Mode-coupling memory kernel and the nonergodicity equation

1. Premises and conventions

N identical classical particles of mass μ occupy a volume V at number density ρ = N/V, in isotropic equilibrium at temperature T; N and V go to infinity at fixed ρ. Write u = k_BT/μ. In dot products q, k and p are vectors; as subscripts and elsewhere they are lengths. The hat marks a unit vector, and p = q − k throughout.

The density modes are n_q = Σ_j exp(i q·r_j), with q ≠ 0. The structure factor, the direct correlation function and the normalised density correlator are

S_q = ⟨|n_q|²⟩/N,  ρc_q = 1 − 1/S_q,  φ_q(t) = ⟨n_q* n_q(t)⟩/(N S_q).  (1)

The inner product is (A|B) = ⟨A*B⟩, and dA/dt = iLA with L Hermitian. The derivation is exact up to equation (6). After that it uses four premises:

A. The slow part of the fluctuating force is its projection on the density pairs n_k n_p. The remaining part is uncorrelated with it, and its correlator decays to zero.
B. Pair correlators under projected dynamics are replaced by products of the correlators φ under full dynamics.
C. Static triplet correlations obey the convolution approximation ⟨n_k* n_p* n_q⟩ = N S_k S_p S_q.
D. Wave numbers are limited to 0 < q ≤ q_max, S_q is bounded above and away from zero, and φ_q(t) has a long-time limit f_q.

2. Exact equation of motion

The longitudinal current is j_q = Σ_j (q̂·v_j) exp(i q·r_j). Differentiating n_q gives iLn_q = iq j_q, that is, Ln_q = q j_q. The Maxwell distribution gives (j_q|j_q) = Nu and (n_q|j_q) = 0.

Let P project on n_q and j_q, and let Q = 1 − P. The projection of iLj_q has two coefficients:

(n_q|iLj_q) = i(Ln_q|j_q) = iqNu,  (j_q|iLj_q) = 0.

The second vanishes because its integrand is odd under reversal of the velocities. Since (n_q|n_q) = N S_q,

P iLj_q = (iqu/S_q) n_q.  (2)

Define the fluctuating force R = Q iLj_q and its projected evolution R(t) = exp(iQLt)R. Integrating the s-derivative of exp(iL(t−s)) exp(iQLs) from 0 to t gives

exp(iLt) = exp(iQLt) + ∫₀ᵗ ds exp(iL(t−s)) iPL exp(iQLs).  (3)

Apply (3) to R. The vector R(s) is orthogonal to n_q and j_q, so (n_q|iLR(s)) = iq(j_q|R(s)) = 0, whereas (j_q|iLR(s)) = −(iLj_q|R(s)) = −(R|R(s)). Therefore

dj_q(t)/dt = (iqu/S_q) n_q(t) − ∫₀ᵗ ds Γ_q(s) j_q(t−s) + R(t),  (4)

Γ_q(t) = (R|R(t))/(Nu).  (5)

Take the inner product of (4) with n_q. The last term drops out, and (n_q|j_q(t)) = N S_q φ̇_q(t)/(iq). The result is

φ̈_q(t) + Ω_q² φ_q(t) + ∫₀ᵗ dt′ Γ_q(t−t′) φ̇_q(t′) = 0,  Ω_q² = q²u/S_q,  (6)

with φ_q(0) = 1 and φ̇_q(0) = 0.

3. Projection on density pairs

At t = 0, premise B gives the pair norms

(n_k n_p|n_k′ n_p′) = N² S_k S_p (δ_kk′ + δ_kp′).

Each unordered pair occurs twice in a sum over k, so the pair part of R is

R₂ = ½ Σ_k n_k n_p (n_k n_p|R)/(N² S_k S_p).  (7)

The overlap in (7) has two contributions, because R = iLj_q − P iLj_q.

First contribution. Hermiticity of L gives (n_k n_p|iLj_q) = −⟨[d(n_k n_p)/dt]* j_q⟩. The time derivative of n_k is i Σ_j (k·v_j) exp(i k·r_j). Velocities of different particles are independent, and each Cartesian component has variance u. The velocity average of (dn_k/dt)* j_q is therefore −iu(q̂·k) n_p. Multiplying by n_p*, averaging over positions and adding the term with k and p exchanged gives

(n_k n_p|iLj_q) = iNu [(q̂·k) S_p + (q̂·p) S_k].  (8)

Second contribution. Equation (2) and premise C give

(n_k n_p|P iLj_q) = (iqu/S_q) N S_k S_p S_q = iNu q S_k S_p.  (9)

Subtract (9) from (8), insert q = q̂·k + q̂·p, and use 1/S_k − 1 = −ρc_k:

(n_k n_p|R) = −iNuρ S_k S_p X,  X = (q̂·k) c_k + (q̂·p) c_p.  (10)

Hence R₂ = −(iρu/N) ½ Σ_k X n_k n_p.

4. Factorisation and the memory kernel

Premise B replaces the time-dependent pair correlator by

N² S_k S_p φ_k(t) φ_p(t) (δ_kk′ + δ_kp′).

The correlator of R₂ contains the factor ¼ from the two half-sums. X is symmetric in k and p, so the two Kronecker terms contribute equally and turn ¼ into ½:

(R₂|R₂(t)) = (ρu)² ½ Σ_k X² S_k S_p φ_k(t) φ_p(t).  (11)

Divide by Nu and replace Σ_k by V∫d³k/(2π)³. The prefactor becomes ρ²uV/(2N) = ρu/2. Write the whole kernel as Γ_q = Ω_q²(m_q + r_q), where r_q comes from the remaining force of premise A. Division by Ω_q² = q²u/S_q cancels u, and X = (q·k c_k + q·p c_p)/q supplies two more powers of 1/q:

m_q(t) = (ρS_q/(2q⁴)) ∫d³k/(2π)³ [q·k c_k + q·p c_p]² S_k S_p φ_k(t) φ_p(t).  (12)

This is the mode-coupling memory kernel. Denote its right-hand side by F_q[φ(t)]. It is a quadratic functional with nonnegative weights, and it contains neither the particle mass nor r_q.

5. The nonergodicity equation

Let φ̃(s) = ∫₀^∞ dt exp(−st) φ(t). The transform of (6) is

sφ̃_q = (1 − sφ̃_q) [s²/Ω_q² + s m̃_q + s r̃_q].  (13)

If a bounded function tends to a limit at long times, s times its transform tends to the same limit as s → 0⁺. Thus sφ̃_q → f_q and s r̃_q → 0. Since |φ| ≤ 1 and F_q[1] is finite under premise D, dominated convergence gives m_q(t) → F_q[f], so s m̃_q → F_q[f]. Equation (13) becomes f_q = (1 − f_q)F_q[f]. The value f_q = 1 would give 1 = 0 and is excluded. Division yields

f_q/(1 − f_q) = F_q[f],  (14)

F_q[f] = (ρS_q/(2q⁴)) ∫d³k/(2π)³ [q·k c_k + q·p c_p]² S_k S_p f_k f_p.

6. Which solution is the long-time limit

Equation (14) has the solution f = 0 and can have others. The dynamics selects the largest one, as follows.

Positivity. Let r_q be continuous and positive definite in time, with Ω_q² r_q bounded. Solving (13) for the transform gives

φ̃_q = 1/[s + Ω_q²/(s + Ω_q²(m̃_q + r̃_q))].  (15)

If m_q is positive definite, its transform has a nonnegative real part for Re s > 0. The right-hand side of (15) then has a positive real part as well, and by the Herglotz and Bochner theorems φ_q is positive definite. Products of positive definite functions, and sums of them with nonnegative weights, are positive definite. So if φ is positive definite, F_q[φ] is too.

Start with φ = 1, compute m from (12), solve (6), and repeat. Every iterate is positive definite and bounded by 1. Integrated once over time, (6) is a Volterra equation without derivatives under the integral. Its coefficients Ω_q² and Ω_q²F_q[1] are bounded under premise D, so the iteration converges on each finite time interval to the unique solution. This solution is positive definite. The double integral of φ_q(t−t′) over 0 < t, t′ < τ is therefore nonnegative; division by τ² and τ → ∞ give f_q ≥ 0.

Maximality. Let g be any solution of (14) with 0 ≤ g_q < 1, and define ψ by φ_q = g_q + (1 − g_q)ψ_q. Then ψ_q(0) = 1, and

sφ̃_q/(1 − sφ̃_q) = g_q/(1 − g_q) + [1/(1 − g_q)] sψ̃_q/(1 − sψ̃_q).  (16)

The first term on the right equals F_q[g] and cancels the constant part of F_q[g + (1−g)ψ]. What remains is an equation of the form (13) for ψ, with the frequency squared Ω_q²/(1 − g_q) and the kernel

(1 − g_q) {F_q[g + (1−g)ψ] − F_q[g] + r_q}.

Its terms linear and quadratic in ψ have nonnegative weights. Because 1/(1 − g_q) = 1 + F_q[g], the bounds used above still hold. Hence ψ is positive definite, its long-time limit is nonnegative, and f_q ≥ g_q.

The long-time limit is thus the largest solution of (14). Neither (14) nor this selection rule contains μ, Ω_q or r_q. At given ρ and S_q, the limit f_q is independent of the short-time dynamics within the stated premises.

Comparison. Omit some of the nonnegative weights in F, and let g solve the reduced equation. With the full F, the map f → F[f]/(1 + F[f]) sends g to a function that is nowhere smaller. The map is monotone and bounded by 1, so its iterates increase to a solution of the full equation. The reduced equation therefore gives a lower bound on the full f_q.

7. Numerical illustration: a model binary metal melt

The model melt contains species A and B that differ by label alone: interactions and masses are equal, and labels are assigned independently of positions. With mole fractions x_a, its partial structure factors are

S_ab(q) = ⟨n_a* n_b⟩/N = x_a δ_ab + x_a x_b (S_q − 1).

Their sum over both indices is S_q, and the total density obeys the one-component theory above.

All inputs are assumed model parameters: x_A = 0.4, ρ = 0.05 Å⁻³, and a structure-factor peak represented by a shell of wave numbers centred at q₀ = 2.7 Å⁻¹ with full width Δ = 0.5 Å⁻¹. On the shell the assumed partial structure factors are S_AA = 0.88, S_AB = S_BA = 0.72 and S_BB = 1.68. They sum to S₀ = 4.

Keep in (12) the pairs with both k and p on the shell. By the comparison result, the solution is a lower bound on the mode-coupling f_q for every S_q that satisfies premise D and equals S₀ on the shell.

For q on the shell, c_k = c_p = c₀, and the bracket in (12) is c₀q². At fixed k and q, the relation p² = q² + k² − 2qk cos θ gives d³k = 2πkp dk dp/q after the azimuthal integration. Since Δ < 2q₀/3, every k and p on the shell can form a triangle with q. With ρS₀³c₀² = S₀(S₀−1)²/ρ, the kernel is

F_q[f] = κJ²/q,  κ = S₀(S₀−1)²/(8π²ρ),  J = ∫ k f_k dk over the shell.  (17)

Equation (14) then gives f_q = A/(q + A) with A = κJ². Set a = A/q₀, δ = Δ/q₀ and v = κq₀Δ². Substituting f_k into J gives J = AΔH(a), where

H(a) = (1/δ) ∫ x dx/(x + a) from 1 − δ/2 to 1 + δ/2
  = 1 − (a/δ) ln[(1 + δ/2 + a)/(1 − δ/2 + a)].

A nonzero solution requires

v a H(a)² = 1.  (18)

The logarithmic derivative of aH² with respect to ln a is 1 − 2⟨a/(x + a)⟩, where the average over the shell has weights proportional to x/(x + a). It is positive for a < 1 − δ/2 and negative for a > 1 + δ/2. A root above 1 + δ/2 is therefore the largest root.

The inputs give v = 6.16, and the largest root is a = 3.89. In the shell model the nonergodicity parameter at the centre of the shell is

f at q₀ = a/(1 + a) = 0.796.

It falls from 0.811 at the lower edge of the shell to 0.781 at the upper edge.

The threshold follows from the maximum of aH², which lies between 1 − δ/2 and 1 + δ/2. Equation (18) has a root if v ≥ v_c = 1/max(aH²) = 4.01. At fixed ρ, q₀ and Δ this means S₀ ≥ 3.56. Below this value the shell model has f = 0; at the threshold it has a solution with f = 0.500 at q₀. The assumed S₀ = 4 lies above the threshold, so in mode-coupling theory the density fluctuations of the model melt are arrested, with f at q₀ at least 0.796.

The nonergodicity parameter f at q₀ is varied in the figure, and the curve gives the S₀ for which it is a nonzero solution of the shell model, with ρ = 0.05 Å⁻³, q₀ = 2.7 Å⁻¹ and Δ = 0.5 Å⁻¹ held fixed. The minimum of the curve is the threshold, S₀ = 3.56, below which no nonzero solution exists. The line at the assumed S₀ = 4 cuts the curve twice, and the right-hand crossing, at f = 0.796, is the largest solution and hence the long-time limit in the shell model.

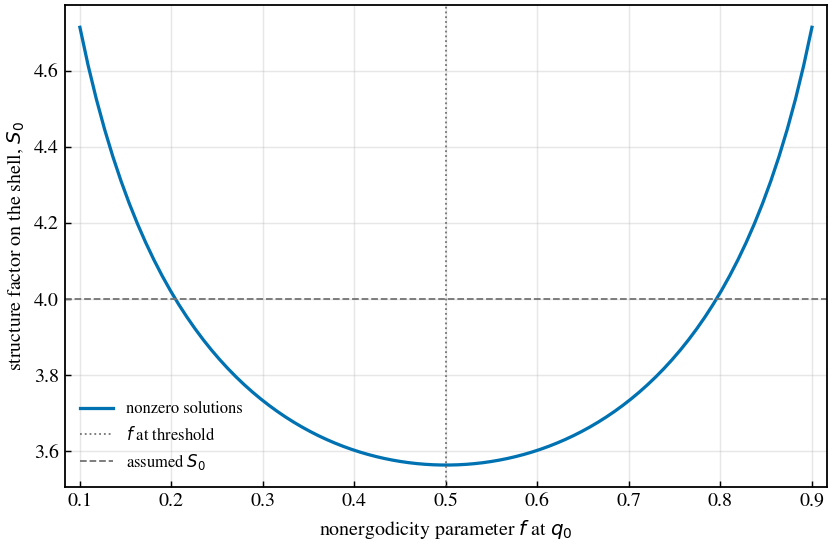

